# Does the crossing at 60 nm show weak electron–lattice coupling?

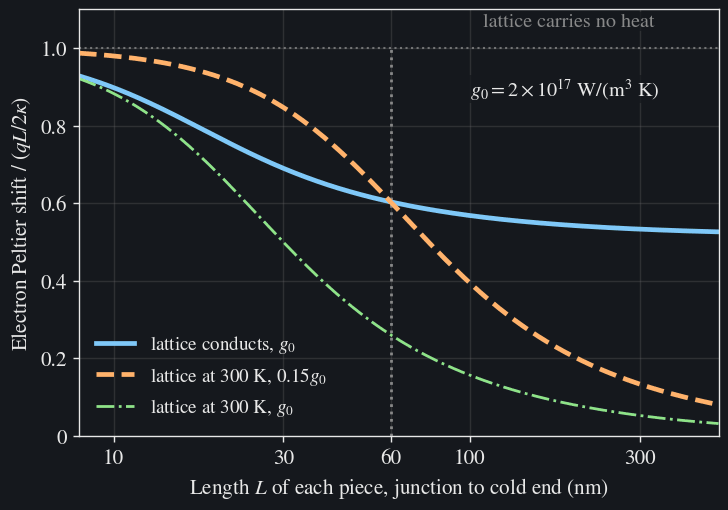

No. You took the crossing as evidence that the coupling is only $0.15g_0$. It shows that one measurement at 60 nm couldn't tell you: the orange coupling was chosen to make the curves meet there. A lattice that carries heat to the cold ends, with the full $g_0$, gives the same electron shift as a weakly coupled lattice pinned at 300 K.

To separate them, change the length. Make a second sample from the same films, with both pieces 300 nm long instead of 60 nm, and keep the cross-section and current density the same. The Peltier heat $q$ per unit junction area and the electronic thermal conductivity $\kappa$ then stay fixed.

Measure the electron temperature at the junction for both current directions and take half the difference. This removes the Joule rise, which is even in current, and leaves the Peltier shift.

The vertical axis is divided by $qL/2\kappa$, so a falling curve need not mean a falling temperature shift. The predicted ratio of the two shifts in kelvin is

$$R=\frac{\Delta T(300)}{\Delta T(60)}=5\,\frac{y(300)}{y(60)},$$

where $y$ is the plotted height. Read blue and orange at the 300 nm gridline and divide each by their common height at the dotted vertical line. You should get $R\approx4.4$ for the conducting lattice and $R\approx1.1$ for the pinned one.

Now do the same for the green curve. It has the full $g_0$, yet its ratio is close to orange's. So $R$ tests **whether the lattice is pinned**, and says little about how strongly it is coupled. If $R$ comes out near 1, the size of the 60 nm shift then gives you the coupling, since green and orange are far apart there.

I'd go longer rather than shorter. Below the crossing the order of blue and orange does reverse, but the shifts differ much less in kelvin, and at 10–20 nm the diffusive model itself becomes doubtful, because the electron mean free path may be comparable.

Two checks on the interpretation:

- **Lattice conductivity.** The blue curve uses 46 W/(m K), a rough bulk value for tungsten that a narrow via won't reach. A lower value moves $R$ towards 5, away from the pinned result.
- **Side loss.** Blue lets lattice heat leave only through the cold ends. Loss into the surrounding dielectric would lower $R$. For an intermediate result, add a third length and fit the side loss together with $g$.

The hard part is the thermometer. For $10\ \mathrm{MA/cm^2}$ and a Seebeck difference of $5\ \mathrm{\mu V/K}$, $qL/2\kappa$ is 0.092 K at 60 nm, so the shift to resolve there is only about 0.06 K. At 300 nm the two explanations predict roughly 0.25 K and 0.06 K.